# Cryocondensation speed and ultimate pressure of a frosted panel

## Statement

A pure gas of molecular mass $m$ fills a vessel with walls at temperature $T_w$. It condenses on a plane panel of area $A$ behind a baffle of equal area. The panel carries a frost of the same substance, of thickness $d$, whose base is held at the stage temperature $T_c$ and whose free surface is at $T_s$. Temperatures are absolute, logarithms are natural, and energies are per molecule.

Let $p_{\rm sat}(T)$ be the saturation pressure of the solid, and define

$$p_e(T)=p_{\rm sat}(T)\sqrt{\frac{T_w}{T}},\qquad C=wA\,\frac{\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT_w}{\pi m}}. \tag{1}$$

Here $w$ is the capture probability of the baffled panel. With baffle transmission $t$ and sticking probability $a$,

$$\frac1w=\frac1t+\frac1a-1. \tag{2}$$

The pumping speed, defined as the net volume of gas removed per unit time at vessel conditions $(p,T_w)$, is

$$S=C\left[1-\frac{p_e(T_s)}{p}\right]. \tag{3}$$

The surface temperature follows from the heat flux $q$ conducted through a frost of thermal conductivity $\lambda$:

$$T_s=T_c+\frac{qd}{\lambda},\qquad q=q_0+hN. \tag{4}$$

In this relation $N$ is the net number of molecules condensing per unit area and time, $q_0$ is the heat flux at $N=0$, and $h$ is the additional heat per net condensed molecule. The ultimate pressure is the vessel pressure at which $N=0$:

$$p_{\rm ult}=p_{\rm sat}(T_{s0})\sqrt{\frac{T_w}{T_{s0}}},\qquad T_{s0}=T_c+\frac{q_0d}{\lambda}. \tag{5}$$

The temperature that fixes the ultimate pressure is therefore that of the free frost surface. It equals the stage temperature if $q_0d/\lambda=0$.

## Premises

1. **Vessel gas.** The gas is ideal and its flow is free-molecular. Molecules that reach the baffle from the vessel belong to a Maxwellian gas at rest, with pressure $p$ and temperature $T_w$.
2. **Baffle.** A molecule striking the baffle from either side crosses it with probability $t$ and otherwise returns to the side from which it came. This probability is the same at every encounter. The baffle retains no gas, and the gap between baffle and panel has no other opening.
3. **Frost surface.** An arriving molecule sticks with probability $a$, independent of its energy and direction. A molecule that does not stick returns to the gap. The evaporation rate depends on the frost surface temperature and not on the gas above it.
4. **Heat.** All heat enters the frost at its free surface and flows perpendicular to the panel. The conductivity $\lambda$ is constant, and $q_0\ge0$ and $h\ge0$ are prescribed constants.
5. **Steady state.** The number of molecules in the gap and the temperature profile are stationary. The thickness $d$ is treated as fixed for the operating point considered.

The probabilities satisfy $0<t\le1$ and $0<a\le1$.

## Proof

### Step 1: impingement from the vessel

Let $n=p/(k_BT_w)$ be the number density, and let $v_x$ be the velocity component toward the baffle. The Maxwellian distribution of this component gives the number arriving per unit area and time:

$$J=n\int_0^\infty v_x\sqrt{\frac{m}{2\pi k_BT_w}}\;
\exp\!\left(-\frac{mv_x^2}{2k_BT_w}\right)dv_x .$$

Since $\int_0^\infty v\,e^{-bv^2}dv=1/(2b)$, with $b=m/(2k_BT_w)$, the result is

$$J=n\sqrt{\frac{k_BT_w}{2\pi m}}=\frac{n\bar v}{4}
=\frac{p}{\sqrt{2\pi mk_BT_w}}. \tag{6}$$

The second equality uses the mean speed $\bar v$ in (1). The third uses $n=p/(k_BT_w)$.

### Step 2: evaporation from the frost

Consider first the frost in equilibrium with its own vapour at $T_s$. The calculation of Step 1, applied to this vapour, gives the arrival rate

$$J_e=\frac{p_{\rm sat}(T_s)}{\sqrt{2\pi mk_BT_s}}. \tag{7}$$

A fraction $a$ sticks. Equilibrium requires equal rates of condensation and evaporation, so the evaporation rate is $aJ_e$. By premise 3 this rate is unchanged when the vapour is replaced by the gas in the gap.

### Step 3: balance between baffle and panel

Let $\Phi_+$ be the molecular flux toward the panel and $\Phi_-$ the flux away from it. The flux toward the panel consists of transmitted vessel gas and of molecules returned by the baffle. The flux away consists of molecules that failed to stick and of evaporated molecules. Hence

$$\Phi_+=tJ+(1-t)\Phi_-,\qquad
\Phi_-=(1-a)\Phi_++aJ_e. \tag{8}$$

The net condensation rate is $N=\Phi_+-\Phi_-$. Subtracting $\Phi_-$ from the first equation, and using the second to form $\Phi_+-\Phi_-$, gives

$$N=t(J-\Phi_-),\qquad N=a(\Phi_+-J_e).$$

These relations rearrange to $J=\Phi_-+N/t$ and $J_e=\Phi_+-N/a$. Their difference is

$$J-J_e=\frac Nt+\frac Na-(\Phi_+-\Phi_-)
=N\left(\frac1t+\frac1a-1\right).$$

Therefore

$$N=w(J-J_e), \tag{9}$$

with $w$ given by (2).

The same $w$ follows from counting encounters. A molecule arriving from the vessel enters the gap with probability $t$. It sticks at its first encounter with the panel with probability $a$. Each further encounter requires a failure to stick, with probability $1-a$, and a return by the baffle, with probability $1-t$. The total capture probability is the geometric sum

$$ta\sum_{j=0}^{\infty}\big[(1-a)(1-t)\big]^j
=\frac{ta}{1-(1-a)(1-t)}
=\frac{ta}{t+a-ta}=w. \tag{10}$$

The sum converges because $t$ and $a$ are positive and at most 1. Dividing numerator and denominator by $ta$ recovers (2).

### Step 4: from molecular flux to pumping speed

Equations (6) and (7) give

$$\frac{J_e}{J}=\frac{p_{\rm sat}(T_s)}{p}\sqrt{\frac{T_w}{T_s}}
=\frac{p_e(T_s)}{p}.$$

The panel removes $AN$ molecules per unit time. At vessel conditions they occupy the volume $AN/n$ per unit time. With (9) and $J/n=\bar v/4$,

$$S=\frac{AN}{n}
=wA\frac{\bar v}{4}\left(1-\frac{J_e}{J}\right)
=C\left[1-\frac{p_e(T_s)}{p}\right].$$

This proves (3).

### Step 5: surface temperature of the frost

Let $z$ be the distance from the stage. In steady one-dimensional conduction the heat flux toward the stage is the same at every $z$, so Fourier's law reads

$$\lambda\frac{dT}{dz}=q,\qquad T(0)=T_c.$$

Integration from $z=0$ to $z=d$ at constant $\lambda$ gives $T_s-T_c=qd/\lambda$. Inserting $q=q_0+hN$ proves (4).

At $N=0$ the surface temperature is $T_{s0}=T_c+q_0d/\lambda$. Equation (9) then requires $J=J_e$, which is $p=p_e(T_{s0})$. This proves (5). The factors $t$ and $a$ cancel from this condition: at fixed $q_0$, they change the speed and leave the ultimate pressure unchanged. $\square$

## Consequences

### Saturation pressure and monotonicity

Let the sublimation enthalpy $L>0$ be constant, the vapour ideal, and the molecular volume of the solid omitted beside that of the vapour. The Clausius–Clapeyron equation then becomes

$$\frac{d\ln p_{\rm sat}}{dT}=\frac{L}{k_BT^2}.$$

With $\theta=L/k_B$ and a reference point $p_{\rm sat}(T_r)=p_r$, integration gives

$$p_{\rm sat}(T)=p_r\exp\!\left[-\theta\left(\frac1T-\frac1{T_r}\right)\right]. \tag{11}$$

The factor $T^{-1/2}$ in $p_e$ contributes $-1/(2T)$ to the logarithmic derivative. Thus

$$\frac{d\ln p_e}{dT}=\frac{\theta}{T^2}-\frac1{2T}
=\frac{2\theta-T}{2T^2}. \tag{12}$$

Under these premises $p_e$ increases with temperature for $T<2\theta$. For $N>0$, equation (4) gives $T_s\ge T_{s0}$. If $T_s<2\theta$, it follows that $p_e(T_s)\ge p_{\rm ult}$, and (3) yields

$$S\le C\left(1-\frac{p_{\rm ult}}p\right). \tag{13}$$

Equality holds for $h=0$, since the surface temperature is then independent of $N$.

### Operation at a prescribed gas load

Let $Q=pS$ be the steady throughput, expressed as pressure times volume per unit time at $T_w$. Since $S=AN/n$ and $p=nk_BT_w$,

$$N=\frac{Q}{Ak_BT_w}. \tag{14}$$

Multiplying (3) by $p$ gives $Q=C[p-p_e(T_s)]$, so

$$p=p_e(T_s)+\frac QC,\qquad
T_s=T_c+\frac d\lambda\left(q_0+\frac{hQ}{Ak_BT_w}\right). \tag{15}$$

A prescribed load thus gives the surface temperature first and the vessel pressure second.

If the pressure is prescribed instead, the load must satisfy (15). As $Q$ increases from zero, $T_s$ does not decrease and $Q/C$ increases. While $T_s<2\theta$, the right-hand side for $p$ is therefore strictly increasing. Within that range a given pressure belongs to at most one load.

### Effect of frost thickness

At fixed $q_0$ and $\lambda$, equation (5) gives $dT_{s0}/dd=q_0/\lambda$. The chain rule and (12) then give

$$\frac{d\ln p_{\rm ult}}{dd}
=\frac{q_0}{\lambda}\left(\frac{\theta}{T_{s0}^2}-\frac1{2T_{s0}}\right). \tag{16}$$

For $q_0>0$ and $T_{s0}<2\theta$, the ultimate pressure rises with thickness.

Suppose that an ultimate pressure $p_*$ must not be exceeded. If $T_c<2\theta$ and $p_e(T_c)<p_*<p_e(2\theta)$, continuity and monotonicity give one temperature $T_*$ between $T_c$ and $2\theta$ with $p_e(T_*)=p_*$. On this increasing branch the largest permitted thickness is

$$d_*=\frac{\lambda(T_*-T_c)}{q_0}. \tag{17}$$

## Numerical illustration: oxygen frost on a cold stage

An O$_2$ frost 5 mm thick lies on a stage at 15 K. The vessel is at 300 K, the panel area is 0.1 m², and the molecular mass is 32 amu. The steady gas load is 2 × 10⁻⁷ Pa m³/s.

The other parameters define a model frost and baffle:

| Assumed parameter | Value |
|---|---:|
| Baffle transmission $t$ | 0.3 |
| Sticking probability $a$ | 0.9 |
| Frost conductivity $\lambda$ | 0.01 W/(m K) |
| Heat flux without net condensation $q_0$ | 20 W/m² |
| Additional heat per condensed molecule $h$ | 200 meV |
| Sublimation enthalpy $L$ | 95 meV |
| Reference temperature $T_r$ | 30 K |
| Saturation pressure $p_r$ at $T_r$ | 10⁻⁵ Pa |

**Surface temperature.** The temperature difference across the frost without net condensation is $q_0d/\lambda=$ 10.0 K. The free surface is thus at $T_{s0}=$ 25.0 K.

**Ultimate pressure.** Equation (11) gives $p_{\rm sat}(T_{s0})=$ 6.43 × 10⁻⁹ Pa. The temperature factor is $\sqrt{T_w/T_{s0}}=$ 3.46, and (5) yields

$p_{\rm ult}=$ **2.23 × 10⁻⁸ Pa**.

If the free surface were at the stage temperature, the same model would give 4.91 × 10⁻²¹ Pa. The temperature difference across the frost raises the ultimate pressure by a factor of 4.53 × 10¹².

**Speed without evaporation.** Equation (2) gives $w=$ 0.290. The mean speed is $\bar v=$ 446 m/s, so $C=$ 3.23 m³/s.

**Operating point.** Equation (14) gives $N=$ 4.83 × 10¹⁴ m⁻² s⁻¹. The associated heat raises the free surface above $T_{s0}$ by 7.74 × 10⁻⁶ K. This changes $p_e$ by less than one part in a thousand. Equation (15) gives a vessel pressure of 8.41 × 10⁻⁸ Pa, and the pumping speed is

$S=Q/p=$ **2.38 m³/s**.

The ratio $S/C$ is 0.735; the remaining fraction, 0.265, is the reduction by evaporation.

**Thickness.** At the stated thickness, the logarithmic derivative (16) is 3.49 per mm. A further millimetre of frost, at unchanged $q_0$ and $\lambda$, multiplies the model's ultimate pressure by 25.2. For a required ultimate pressure of 10⁻⁹ Pa, the limiting surface temperature is 23.3 K and (17) permits a thickness of 4.17 mm.

The plot below shows the ultimate pressure and the vessel pressure at the load $Q=$ 2 × 10⁻⁷ Pa m³/s against frost thickness, with the stage at 15 K, $q_0=$ 20 W/m² and $\lambda=$ 0.01 W/(m K). Under thin frost the vessel pressure stays near $Q/C=$ 6.18 × 10⁻⁸ Pa, although $p_{\rm ult}$ rises steeply. Under thick frost evaporation dominates, and the vessel pressure approaches $p_{\rm ult}$.

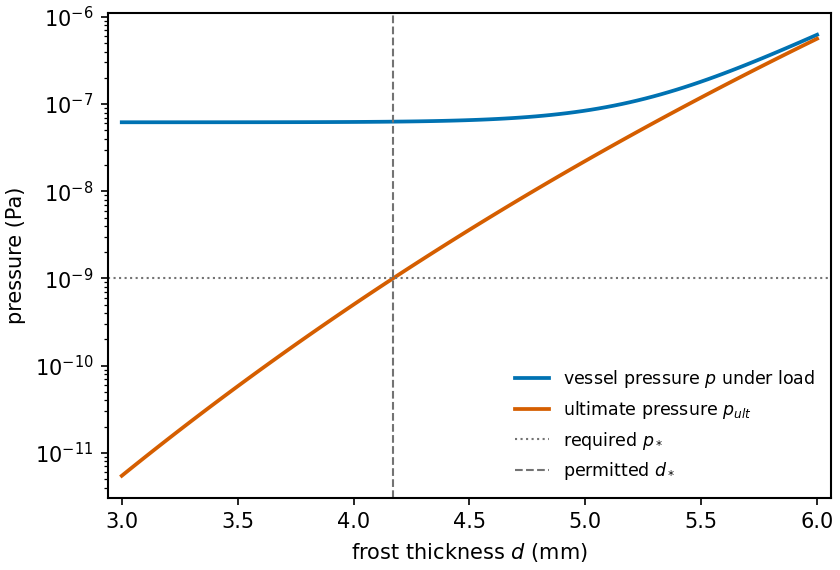

